Appendix. Self-weight stress and slip of a silicon wafer on an edge ring

A1. Premises and conventions

A horizontal wafer of radius R and uniform thickness h rests on a ring at its rim. The ring fixes the height of the rim and exerts no bending moment there. The wafer is at rest at a uniform temperature, so its own weight is the load. Thermal stress is added in section A8.

The wafer is treated as a thin, linearly elastic, isotropic plate with small deflections: normals to the mid-plane stay straight and normal to it, and in-plane stresses alone are kept. The coordinate z points downwards from the mid-plane, w(r) is the downward deflection relative to the rim, and tension is positive. A positive bending moment per unit length puts the lower face, z = h/2, in tension. A prime denotes d/dr.

The wafer has a diameter of 200 mm and a thickness of 0.725 mm. The density is an assumed 2300 kg/m³, and g = 9.81 m/s². The compiled elastic constants of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated). The model uses them at the annealing temperature without correction. Their Voigt averages define the isotropic substitute:

B = (C₁₁ + 2C₁₂)/3,  G = (C₁₁ − C₁₂ + 3C₄₄)/5,

E = 9BG/(3B + G),  ν = (3B − 2G)/(6B + 2G).   (1)

These give E = 166 GPa and ν = 0.218. The general statements below take 0 ≤ ν ≤ 1/2.

For slip the crystal directions are retained. The wafer normal is assumed to be [001]. Slip is assumed to occur on planes of the (111) family along directions of the [110] family lying in them, which makes twelve systems. All twelve share one critical resolved shear stress τc, assumed to be 0.3 MPa at the annealing temperature. The numerical verdicts are therefore those of this model wafer.

A2. Bending stress under self-weight

The weight per unit area is

q = ρgh,   (2)

which is 16.4 Pa here. With the bending stiffness D = Eh³/[12(1 − ν²)], the radial and tangential moments per unit length are

M_r = −D(w″ + νw′/r),  M_θ = −D(w′/r + νw″).   (3)

Vertical equilibrium of a concentric disc of radius r, combined with the balance of moments, gives

D d/dr[(1/r) d(rw′)/dr] = qr/2.   (4)

Two integrations, with a finite slope at the centre, yield

w′ = qr³/(16D) − κr,   (5)

where κ is a constant. The ring exerts no moment, so M_r(R) = 0. Inserting equation (5) into equation (3) at r = R gives

(3 + ν)qR²/(16D) − (1 + ν)κ = 0,

κ = (3 + ν)qR²/[16D(1 + ν)].   (6)

The moments follow:

M_r = (3 + ν)q(R² − r²)/16,

M_θ = q[(3 + ν)R² − (1 + 3ν)r²]/16.   (7)

The in-plane stress varies linearly through the thickness. Since its first moment must equal M, σ = 12Mz/h³, and the lower face carries σ = 6M/h². Both moments have their maximum at the centre, where they are equal. The largest bending stress is therefore

σ₀ = 3(3 + ν)qR²/(8h²) = 3(3 + ν)ρgR²/(8h).   (8)

One power of h cancels because a thicker wafer is also heavier. With u = r²/R², the stresses on the lower face are

σ_r = σ₀(1 − u),

σ_θ = σ₀[1 − (1 + 3ν)u/(3 + ν)].   (9)

The upper face carries the same magnitudes with opposite sign. For the wafer considered, σ₀ = 0.376 MPa.

Integrating equation (5) from the centre to the rim, where w = 0, gives the sag at the centre:

w(0) = (5 + ν)qR⁴/[64(1 + ν)D].   (10)

It amounts to 0.0198 mm, which is less than one twentieth of the thickness.

A3. An attempt at the slip criterion — WRONG

The argument in this section is wrong. It starts from the correct stress in equation (8) and reaches a false verdict.

"The wafer begins to slip where its stress is largest, at the centre. The material yields when the stress reaches the critical value τc. The condition for the onset of slip is therefore

σ₀ = τc.   (W1)

The bending stress is 0.376 MPa and the critical value is 0.3 MPa. The ratio σ₀/τc is 1.25, which exceeds one, so the wafer slips under its own weight.

Solving condition (W1) for the thickness gives the thinnest wafer that survives:

h_min = 3(3 + ν)ρgR²/(8τc).   (W2)

This is 0.908 mm, more than the actual thickness. Solving instead for the radius at the actual thickness gives

R_max = √[8hτc/(3(3 + ν)ρg)],   (W3)

or 89.4 mm, less than the actual radius. Since self-weight has already used up the whole allowance, no thermal stress can be tolerated at the centre."

Wrong answer: the wafer slips on the ring and would have to be at least 0.908 mm thick.

A4. The symptom

The verdict can be tested without knowing the slip systems. At the centre of the lower face the principal stresses are σ₀, σ₀ and 0, the last along the wafer normal. Take a plane whose normal makes an angle θ with the wafer normal. The traction on this plane has magnitude σ₀ sin θ, and its component along the plane's normal is σ₀ sin²θ. The remaining component, the shear stress in the plane, is

τ(θ) = σ₀√(sin²θ − sin⁴θ) = σ₀|sin θ cos θ| = (σ₀/2)|sin 2θ|.   (11)

Its largest value is σ₀/2, reached at θ = π/4. In the wafer considered this is 0.188 MPa, below the critical 0.3 MPa. No plane through the centre, whatever its orientation, carries enough shear to start slip. The attempt nevertheless announces slip there.

A second load exposes the same contradiction. Under a hydrostatic pressure p every normal stress has magnitude p, so a rule that compares normal stress with τc predicts slip at p = τc. The traction on every plane is then parallel to its normal, and the shear stress vanishes on all planes. The rule predicts slip where there is no shear to drive it.

A5. The faulty line

The faulty line is (W1), σ₀ = τc. Its left side is a normal stress, acting across planes perpendicular to the wafer surface. Its right side is a threshold for the shear stress on a slip plane, taken along a slip direction. Equal units do not make these quantities comparable. The stress tensor must first be projected onto the slip system.

Let n be the unit normal of the slip plane and b the unit vector along the slip direction, with n·b = 0. The resolved shear stress is

τ = n·σ·b,   (12)

and Schmid's law, adopted here as the slip criterion, sets the onset of slip at |τ| = τc. Line (W1) leaves out the ratio |τ|/σ₀, which is the Schmid factor for the biaxial stress at the centre. Equations (W2) and (W3) inherit the omission.

A6. The mended derivation

Let x and y lie along the cube axes in the wafer plane, and let z lie along the wafer normal. The four slip planes have normals

n = (e₁, e₂, 1)/√3,  e₁ = ±1, e₂ = ±1.   (13)

Reversing n describes the same plane. The three slip directions in each plane, up to sign, are

b₁ = (1, 0, −e₁)/√2,

b₂ = (0, 1, −e₂)/√2,

b₃ = (1, −e₁e₂, 0)/√2.   (14)

Each is perpendicular to n. For an in-plane stress with components σ_xx, σ_yy and σ_xy, equation (12) gives

|τ₁| = |σ_xx + e₁e₂σ_xy|/√6,

|τ₂| = |σ_yy + e₁e₂σ_xy|/√6,

|τ₃| = |σ_xx − σ_yy|/√6.   (15)

At the centre of the lower face σ_xx = σ_yy = σ₀ and σ_xy = 0. The first two directions in each plane then carry σ₀/√6, and the third carries none. Eight of the twelve systems are equally loaded, with a Schmid factor of 1/√6 = 0.408.

It remains to show that no other point is loaded more severely. Away from the centre the bending stress is smaller, but its two principal values differ, which changes the projection. Define

m = (σ_r + σ_θ)/2,  d = (σ_r − σ_θ)/2.

At polar angle φ from the x axis,

σ_xx = m + d cos 2φ,

σ_yy = m − d cos 2φ,

σ_xy = d sin 2φ.   (16)

Equation (9) gives

m = σ₀[1 − 2(1 + ν)u/(3 + ν)],

|d| = σ₀(1 − ν)u/(3 + ν).   (17)

Here m ≥ 0 for 0 ≤ u ≤ 1. A sum or difference of cos 2φ and sin 2φ has magnitude at most √2, so both |τ₁| and |τ₂| obey

√6|τ| ≤ m + √2|d| = σ₀(1 − cu),

c = [2(1 + ν) − √2(1 − ν)]/(3 + ν).   (18)

For 0 ≤ ν ≤ 1/2 the first term in the bracket is at least 2 and the second is at most √2. Hence c is positive, and the bound falls from the centre outwards. For the third direction,

√6|τ₃| ≤ 2|d| ≤ 2σ₀/3,   (19)

which is also below σ₀. Inside the plate all stresses are reduced by the factor 2|z|/h, and on the upper face their signs are reversed. The largest resolved shear stress in the whole wafer is therefore reached at the centre of its two faces:

τ_max = σ₀/√6 = √6(3 + ν)ρgR²/(16h).   (20)

The mended condition for the onset of slip is

σ₀/√6 = τc,   (21)

in place of (W1). For the wafer considered, τ_max = 0.153 MPa. Its ratio to τc is 0.511, below one. Under the stated premises the wafer does not slip under its own weight. The value also lies below the ceiling σ₀/2 from section A4, which the shear on no plane at the centre can exceed.

The smallest thickness and the largest radius follow from condition (21):

h_min = √6(3 + ν)ρgR²/(16τc),

R_max = √[16hτc/(√6(3 + ν)ρg)].   (22)

They are 0.370 mm at the actual radius and 140 mm at the actual thickness. The wafer satisfies both limits.

A7. Size of the error

Leaving out the projection overstates the driving shear stress by the factor √6 = 2.45, an excess of 145 percent over the correct value. In the wafer considered the excess is 0.222 MPa.

The same factor enters the minimum thickness, because h_min is inversely proportional to τc. The maximum radius varies as the square root of the permitted stress, so the attempt makes it too small by the factor √(√6) = 1.57.

Stress compared with τc
  wrong: 0.376 MPa
  mended: 0.153 MPa

Ratio to τc
  wrong: 1.25
  mended: 0.511

Minimum thickness
  wrong: 0.908 mm
  mended: 0.370 mm

Maximum radius
  wrong: 89.4 mm
  mended: 140 mm

Verdict for self-weight alone
  wrong: slip
  mended: no slip

The verdict is reversed because the assumed τc lies between σ₀/√6 and σ₀. If τc were above σ₀, both criteria would predict no slip. If it were below σ₀/√6, both would predict slip. The numerical error in the driving stress would remain in either case.

Compared with the resolved shear stress σ₀/√6, the bending stress σ₀ used in the attempt falls to τc only at a much larger thickness: 0.908 mm instead of 0.370 mm. Both stresses are plotted against h for self-weight alone, with the radius fixed at 100 mm, the density at 2300 kg/m³ and τc at 0.3 MPa. The actual thickness of 0.725 mm lies between the two crossings, where only the wrong criterion predicts slip.

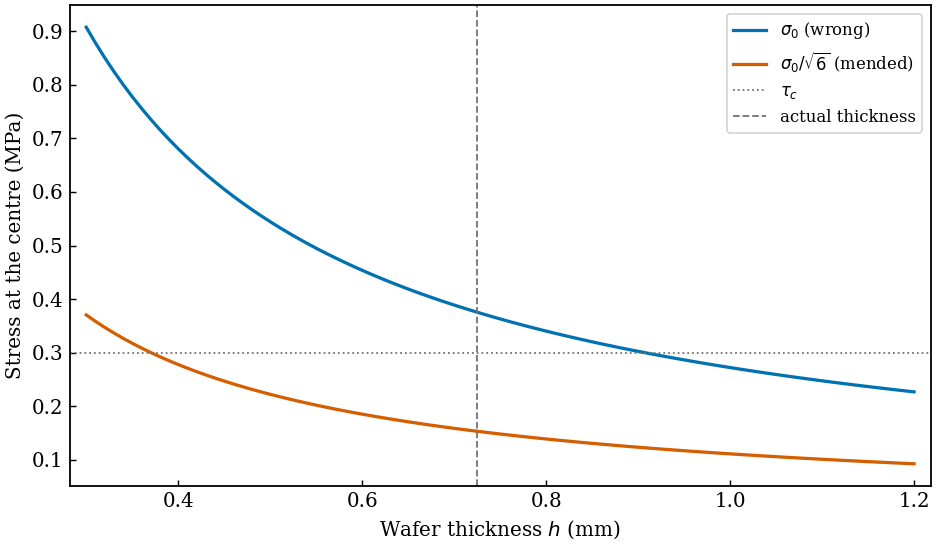

A8. Adding a thermal stress

The scaling with R²/h in equation (20) belongs to the self-weight part of the resolved shear stress. A thermal part can be added as a stress tensor, with its sign, before the projection.

Consider a temperature field that is symmetric about the wafer axis and uniform through the thickness. The elastic constants and τc are taken as the same at every point despite the temperature differences. The field adds an in-plane stress that is also uniform through the thickness. At the centre, symmetry makes its radial and tangential components equal; call their common value σ_T. In linear elasticity the total stresses at the centre are

lower face: σ_T + σ₀,

upper face: σ_T − σ₀.   (23)

A tensile thermal stress reinforces bending on the lower face, and a compressive one reinforces it on the upper face. In either case the larger magnitude is σ₀ + |σ_T|. Both contributions are equibiaxial, so the factor 1/√6 applies to their sum. The centre remains free of slip if

|σ_T| < √6τc − σ₀.   (24)

For the wafer considered the right side is 0.359 MPa. The attempt used τc − σ₀ instead, which is −0.0755 MPa and leaves no allowance. The two expressions differ by (√6 − 1)τc, or 0.435 MPa.

Inequality (24) applies to the centre. At any other point the thermal components are added to those of equation (9) multiplied by 2z/h, resolved along the cube axes and inserted into equation (15). With the same τc at every point, the wafer remains free of slip if the largest of the resulting resolved shear stresses lies below τc.